A hot wafer in an evacuated chamber cools by radiation from its two faces once the heating lamps are off. If the surroundings return nothing and the wafer has a single temperature $T$, the cooling rate is

$$\left|\frac{dT}{dt}\right|=\frac{2\varepsilon\sigma T^4}{\rho c d},$$

where $\varepsilon$ is the emissivity of each face, $\sigma$ the Stefan–Boltzmann constant, $\rho$ the density, $c$ the specific heat and $d$ the thickness. The figure compares this basic law with three corrections, each applied separately, for a model wafer 0.75 mm thick with constant properties and $\varepsilon=0.70$.

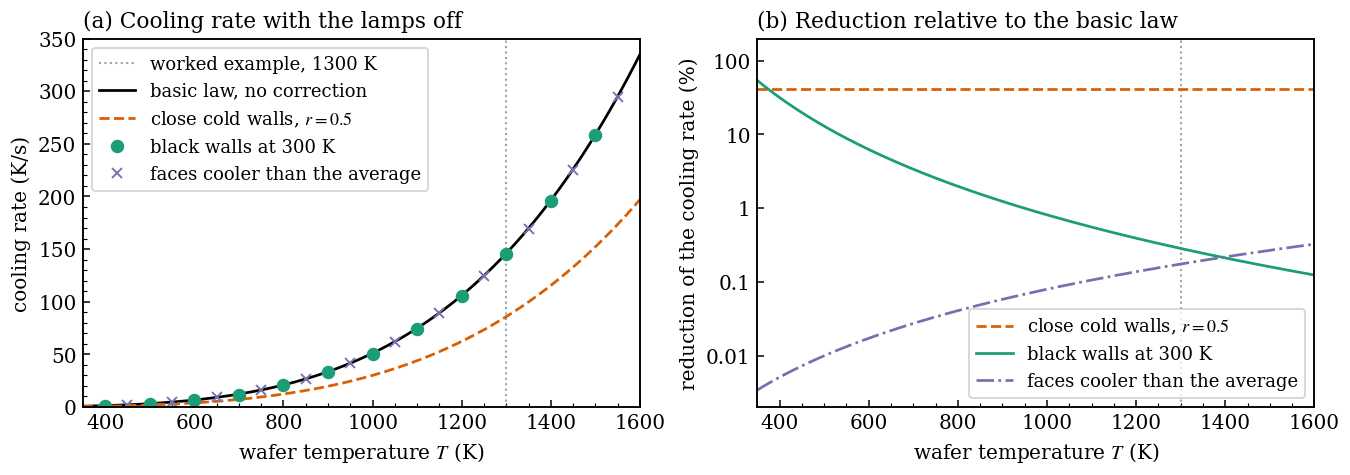

**Reflecting walls.** Only one correction separates visibly from the basic law in panel (a). Cold walls close and parallel to the faces, with reflectivity $r=0.5$, send part of the wafer's radiation back. On the dotted line at 1300 K, the solid and dashed curves are about 60 K/s apart. The relative reduction is the same at every temperature, because it depends only on $\varepsilon$ and $r$. It also depends on geometry: in an enclosure much larger than the wafer, most reflected radiation misses the wafer and the effect becomes small.

**Warm walls.** The teal curve in panel (b) falls steeply, yet black walls at 300 K supply the same power to the wafer throughout. At 1000 K the curve gives 0.8 % of a rate of about 50 K/s, or 0.4 K/s. At 1600 K it gives about 0.12 % of 335 K/s, again 0.4 K/s. Only the wafer's own emission has grown. At 1300 K, reflection therefore matters about 150 times more than wall temperature, which panel (b) shows as a gap of just over two decades. The order reverses only near the left edge, where the teal curve crosses the dashed line.

**Cooler faces.** Heat must be conducted to the faces, so during settled cooling they are slightly colder than the average through the thickness. Since emission varies as $T^4$, the relative loss of rate is four times the relative temperature deficit. The 0.3 % read at 1600 K thus corresponds to a deficit of $0.003\times1600/4\approx1$ K. This correction grows as $T^3$ and overtakes that of the warm walls at the crossing on the right of panel (b), where both are only about 0.2 %.

**Range of the basic law.** For an accuracy of 1 %, conduction sets no limit anywhere in the range drawn. The wall temperature sets a lower limit, found where the teal curve passes the 1 % level; below it, $T^4$ must be replaced by $T^4-T_s^4$, with $T_s$ the wall temperature. For lightly doped silicon, the constant emissivity also fails below roughly 900 K, as the wafer becomes partly transparent. Close reflecting walls require a correction at all temperatures.